Dear Ines,

The clamping pressure on your silicon wafer follows from the electric field in the thin gas gap beneath it. The problem below takes a polyimide-covered chuck at 1000 V and finds that field, the pressure, and the margin against helium lifting the wafer.

\section*{Problem}

A flat metal electrode carries a polyimide film of thickness $d=50\ \mu\mathrm{m}$. The film is modelled as a perfect insulator with an assumed relative permittivity $\varepsilon_r=3.5$, so the numerical results belong to this model film. A silicon wafer of diameter 300 mm and thickness 775 $\mu$m lies above it, face up. Small spacers of negligible area in the model keep a uniform residual gap $g=1\ \mu\mathrm{m}$ between film and wafer. The gap contains helium, whose relative permittivity is set to 1.

The voltage $V$ is the electrode potential minus the wafer potential, and $V=1000$ V. If your supply is referenced to the chamber wall, subtract the wafer's potential relative to the wall from the supply reading to obtain $V$. The vacuum permittivity, in units suited to this problem, is
\begin{equation}
\varepsilon_0=8.854\ \mathrm{Pa}\,\mu\mathrm{m}^2/\mathrm{V}^2 .
\end{equation}
One of these units equals $10^{-12}$ F/m, because $1\ \mathrm{F/m}=1\ \mathrm{N/V^2}=1\ \mathrm{Pa\,m^2/V^2}$ and $1\ \mu\mathrm{m}^2=10^{-12}\ \mathrm{m}^2$.

\begin{enumerate}
\item[(a)] Find the electric fields and the voltage drops in the gap and in the film.
\item[(b)] Derive the clamping pressure and evaluate it. Find the total force if the electrode covers the whole wafer area.
\item[(c)] At what uniform gap does the pressure fall to half its zero-gap value?
\item[(d)] Helium at 1500 Pa fills the gap, and the chamber pressure above the wafer is 5 Pa. Find the load carried by the spacers, the smallest voltage that holds the wafer at the stated gap, and the largest gap at which 1000 V can balance the gas.
\item[(e)] The wafer is now bowed. The gap is zero at its centre and grows as the square of the radius to $G=10\ \mu\mathrm{m}$ at the rim. Find the mean clamping pressure.
\item[(f)] Parts (a) to (e) treat the wafer as a perfect conductor. Return to the flat wafer and give it an assumed acceptor density $N=1000\ \mu\mathrm{m}^{-3}$. The voltage $V$ is switched on suddenly, with the electrode positive. How much does a depleted layer in the silicon reduce the pressure before electrons collect at the wafer's lower surface?
\end{enumerate}

\section*{Premises and sign convention}

Let $z$ point upward from the electrode to the wafer. All fields are taken along $z$, and edge fields are left out. There is no free charge in the film, on its surface or in the gas. The field at the wafer's upper face is set to zero, so the pressure calculated here comes from the clamp alone. A positive clamping pressure $p$ means a force on the wafer toward the electrode.

\section*{Solution}

\subsection*{(a) Fields and voltage drops}

Call the fields in the gap and the film $E_g$ and $E_d$. The voltage is the sum of the two drops, and the absence of free charge on the film makes the electric displacement continuous:
\begin{equation}
V=E_g g+E_d d,\qquad \varepsilon_0E_g=\varepsilon_0\varepsilon_rE_d .
\label{eq:conditions}
\end{equation}
The second condition gives $E_d=E_g/\varepsilon_r$. Inserting this in the first gives
\begin{equation}
E_g=\frac{\varepsilon_rV}{d+\varepsilon_rg}=\frac{V}{L},
\qquad L=\frac{d}{\varepsilon_r}+g .
\label{eq:field}
\end{equation}
The length $L$ is the thickness of an empty gap that would have the same field at the same voltage. For your chuck,
\begin{equation}
L=\frac{50\ \mu\mathrm{m}}{3.5}+1\ \mu\mathrm{m}
=15.29\ \mu\mathrm{m}.
\end{equation}
The fields are therefore
\begin{equation}
E_g=\frac{1000\ \mathrm{V}}{15.29\ \mu\mathrm{m}}
=65.42\ \mathrm{V}/\mu\mathrm{m},
\qquad
E_d=\frac{E_g}{\varepsilon_r}=18.69\ \mathrm{V}/\mu\mathrm{m}.
\end{equation}
Multiplying each field by its layer thickness gives 65.4 V across the gas and 934.6 V across the film. The gap takes the smaller voltage drop but has the larger field.

\subsection*{(b) Pressure and total force}

The wafer's lower surface carries charge in a thin layer. Let $\rho$ be the total charge density in that layer. Gauss's law gives $\rho=\varepsilon_0\,dE/dz$. The field falls from $E_g$ just below the layer to zero inside the conductor, so the upward force per area is
\begin{equation}
f_z=\int \rho E\,dz
=\varepsilon_0\int E\frac{dE}{dz}\,dz
=\frac{\varepsilon_0}{2}\left(0-E_g^2\right)
=-\frac{\varepsilon_0E_g^2}{2}.
\label{eq:stress}
\end{equation}
The shape of the charge layer drops out. The negative sign means attraction toward the electrode. With $p=-f_z$ and equation~(\ref{eq:field}), the clamping pressure is
\begin{equation}
p=\frac{\varepsilon_0E_g^2}{2}
=\frac{\varepsilon_0\varepsilon_r^2V^2}{2(d+\varepsilon_rg)^2}
=\frac{\varepsilon_0V^2}{2L^2}.
\label{eq:pressure}
\end{equation}
The voltage enters as a square, so reversing the polarity leaves the pressure on a perfectly conducting wafer unchanged.

An energy calculation gives the same result. The capacitance per area is
\begin{equation}
C=\frac{\varepsilon_0E_g}{V}=\frac{\varepsilon_0\varepsilon_r}{d+\varepsilon_rg}.
\end{equation}
At fixed voltage, a change $dC$ raises the stored energy per area by $V^2dC/2$, while the supply delivers $V^2dC$. The difference is the mechanical work done by the electric force:
\begin{equation}
f_z=\frac{V^2}{2}\frac{dC}{dg}
=-\frac{\varepsilon_0\varepsilon_r^2V^2}{2(d+\varepsilon_rg)^2}.
\label{eq:work}
\end{equation}
The derivative is taken with respect to $g$ at fixed $d$, because lifting the wafer opens the gap and leaves the film as it was. If you set $g=0$ first and differentiate with respect to $d$, you obtain a pressure smaller by a factor $\varepsilon_r$. That derivative describes a displacement in which the film itself becomes thicker.

Now insert the numbers:
\begin{equation}
p=\frac{1}{2}
\left(8.854\ \frac{\mathrm{Pa}\,\mu\mathrm{m}^2}{\mathrm{V}^2}\right)
\left(65.42\ \frac{\mathrm{V}}{\mu\mathrm{m}}\right)^2
=18.9\ \mathrm{kPa}.
\end{equation}
The volts and micrometres cancel, leaving pascals. For a wafer of diameter $D$, the force is
\begin{equation}
F=p\,\frac{\pi D^2}{4}
=(18.9\ \mathrm{kPa})(0.0707\ \mathrm{m^2})
=1.34\ \mathrm{kN}.
\end{equation}

The supply connection matters if the gap later changes. Suppose you disconnect the supply after charging and no charge leaks away. The charge per area $\sigma=\varepsilon_0E_g$ then stays fixed, and
\begin{equation}
p=\frac{\sigma^2}{2\varepsilon_0},
\qquad V=\frac{\sigma L}{\varepsilon_0}.
\label{eq:charge}
\end{equation}
The pressure no longer depends on the gap, while the voltage grows with it. Opening the gap uniformly from 1 to 10 $\mu$m would raise the voltage from 1000 V to 1590 V without changing the attraction. The remaining parts keep the supply connected.

\subsection*{(c) The gap that halves the pressure}

At zero gap, equation~(\ref{eq:pressure}) becomes
\begin{equation}
p_0=\frac{\varepsilon_0\varepsilon_r^2V^2}{2d^2}
=21.7\ \mathrm{kPa}.
\end{equation}
Dividing the pressure at gap $g$ by this value gives
\begin{equation}
\frac{p}{p_0}=\frac{1}{(1+\varepsilon_rg/d)^2}.
\label{eq:ratio}
\end{equation}
For the stated gap of 1 $\mu$m the ratio is 0.873. Setting it equal to $1/2$ and taking the positive root gives
\begin{equation}
g_{1/2}=(\sqrt{2}-1)\frac{d}{\varepsilon_r}
=5.92\ \mu\mathrm{m}.
\end{equation}
The gap should therefore be compared with $d/\varepsilon_r=14.3\ \mu\mathrm{m}$. In equation~(\ref{eq:pressure}), one micrometre of gas counts as much as $\varepsilon_r$ micrometres of film.

\subsection*{(d) Holding against helium}

The helium pushes the wafer up and the chamber gas pushes it down. Their net lifting pressure is
\begin{equation}
\Delta p=1500\ \mathrm{Pa}-5\ \mathrm{Pa}
=1495\ \mathrm{Pa}.
\end{equation}
I leave out the wafer's weight. It acts toward the chuck, so including it would add to the hold.

At the stated gap, the spacers must supply the upward pressure that the gas does not. Averaged over the wafer area, their load is
\begin{equation}
p_s=p-\Delta p=17.5\ \mathrm{kPa}.
\end{equation}
Because this load is positive, the wafer rests on the spacers. Lowering the voltage reduces the load until it vanishes at $p=\Delta p$. Solving equation~(\ref{eq:pressure}) for the voltage then gives
\begin{equation}
V_{\min}=L\sqrt{\frac{2\Delta p}{\varepsilon_0}}
=281\ \mathrm{V}.
\label{eq:minvoltage}
\end{equation}
The units work out because $\sqrt{\Delta p/\varepsilon_0}$ is a field in volts per micrometre and $L$ is in micrometres.

Alternatively, hold $V$ at 1000 V and solve the same balance for the gap:
\begin{equation}
g_c=V\sqrt{\frac{\varepsilon_0}{2\Delta p}}-\frac{d}{\varepsilon_r}
=40.1\ \mu\mathrm{m}.
\label{eq:criticalgap}
\end{equation}
This calculation keeps the helium pressure constant as the gap changes. Since $p$ decreases with $g$, the net force points toward the chuck below $g_c$ and away from it above $g_c$. The balance at $g_c$ is therefore unstable: a small displacement in either direction produces a force that increases it.

The gap $g$ is varied in the figure, which shows the clamping pressure on a logarithmic scale for $V=1000$ V, $d=50\ \mu\mathrm{m}$ and $\varepsilon_r=3.5$. The curve falls steadily and crosses the net lifting pressure $\Delta p$ at $g_c=40.1\ \mu\mathrm{m}$, with the clamp stronger to the left of the crossing and the gas stronger to the right.

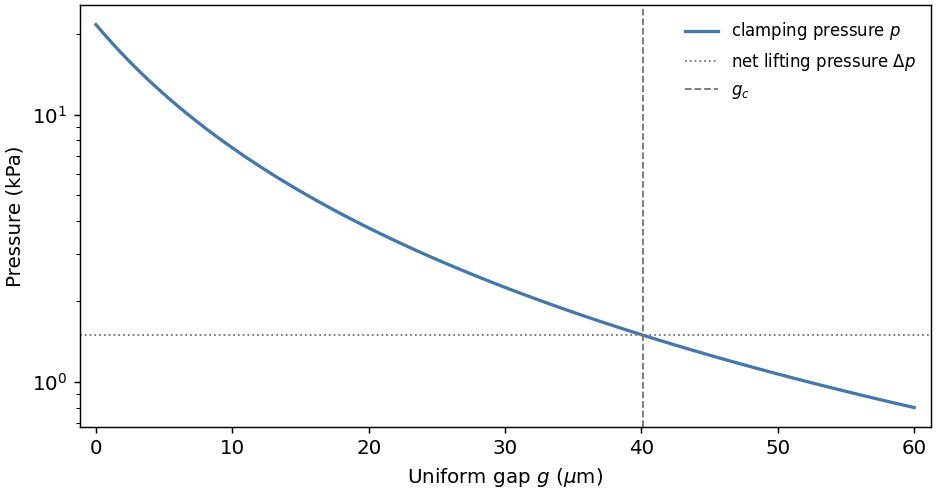

\subsection*{(e) A bowed wafer}

Let $R$ be the wafer radius and $r$ the distance from its centre. The prescribed gap is
\begin{equation}
g(r)=G\frac{r^2}{R^2}.
\end{equation}
The slope is small enough in this model for equation~(\ref{eq:pressure}) to apply locally, and the wafer keeps its shape under load. The area element is $2\pi r\,dr=\pi\,d(r^2)$, so equal intervals of gap occupy equal areas. The area average thus becomes a plain average over the gap:
\begin{equation}
\bar p=\frac{1}{G}\int_0^G
\frac{\varepsilon_0\varepsilon_r^2V^2}{2(d+\varepsilon_rg)^2}\,dg
=\frac{\varepsilon_0\varepsilon_r^2V^2}{2d(d+\varepsilon_rG)}.
\label{eq:bow}
\end{equation}
This is the geometric mean of the pressures at the centre and the rim. With the given bow,
\begin{equation}
\bar p=12.8\ \mathrm{kPa}.
\end{equation}
Using the mean gap $G/2$ in equation~(\ref{eq:pressure}) would give 11.9 kPa instead. That value is lower because
\begin{equation}
\left(d+\frac{\varepsilon_rG}{2}\right)^2-d(d+\varepsilon_rG)
=\left(\frac{\varepsilon_rG}{2}\right)^2>0 .
\end{equation}
At the rim, where the attraction is weakest, the local pressure is 7.51 kPa. It exceeds the net lifting pressure from part (d), so the electric pressure outweighs the gas at every radius of this prescribed shape.

\subsection*{(f) Depletion in the silicon}

With a positive electrode, the field points into the wafer and drives holes away from its lower surface. I take the moment after switching on when the holes have withdrawn but no electrons have yet collected at that surface. The result is modelled as a layer with no mobile carriers, in which each acceptor carries one negative elementary charge. Further up, the silicon is neutral and field-free. There is no extra charge at the silicon surface, and the contact potential difference is set to zero. The voltage $V$ now runs from the electrode to the neutral silicon.

For silicon I use the static dielectric constant $\varepsilon_s=11.7$ at 300 K (compiled value, Ioffe Institute). Let $y$ be the depth above the wafer's lower surface and $e$ the elementary charge. Continuity of displacement at the surface and Gauss's law inside the layer give
\begin{equation}
E_s(y)=\frac{E_g}{\varepsilon_s}-\frac{eNy}{\varepsilon_0\varepsilon_s}.
\end{equation}
This field vanishes at the depth $w=\varepsilon_0E_g/(eN)$. Integrating it from the surface to $w$ gives the voltage drop in the silicon:
\begin{equation}
\psi=\int_0^wE_s\,dy
=\frac{\varepsilon_0E_g^2}{2\varepsilon_seN}
=\frac{p}{\varepsilon_seN}.
\label{eq:psi}
\end{equation}
The last step uses $p=\varepsilon_0E_g^2/2$. That relation still holds, because the total charge in the wafer takes the field from $E_g$ to zero, as in equation~(\ref{eq:stress}).

The voltage available to the gap and film is now $V-\psi$. The gap field therefore satisfies
\begin{equation}
V=LE_g+aE_g^2,\qquad
a=\frac{\varepsilon_0}{2\varepsilon_seN}.
\end{equation}
Its positive root is
\begin{equation}
E_g=\frac{2V}{L+\sqrt{L^2+4aV}} .
\label{eq:depletedfield}
\end{equation}
For the assumed doping, $eN=160$ Pa/V, since one coulomb per cubic metre equals one pascal per volt. This gives $4aV=9.45\ \mu\mathrm{m}^2$, and
\begin{equation}
E_g=64.77\ \mathrm{V}/\mu\mathrm{m},\qquad
\psi=9.91\ \mathrm{V},\qquad
w=3.58\ \mu\mathrm{m}.
\end{equation}
The depleted layer is thinner than the wafer, as the calculation requires. The new pressure is
\begin{equation}
p_{\mathrm{dep}}=\frac{\varepsilon_0(V-\psi)^2}{2L^2}
=18.6\ \mathrm{kPa}.
\end{equation}
Before electrons collect at the surface, the pressure is thus lower than on the perfectly conducting wafer by 1.97 percent. Equation~(\ref{eq:psi}) also shows how doping enters at this stage: at a given pressure, doubling $N$ halves the voltage lost in the depleted layer.

\section*{Result for your chuck}

With the wafer treated as a conductor, the film's assumed permittivity and a uniform gap of 1 $\mu$m give a clamping pressure of 18.9 kPa at 1000 V. Against the stated helium and chamber pressures, the same gap needs at least 281 V.

Yours,

Martin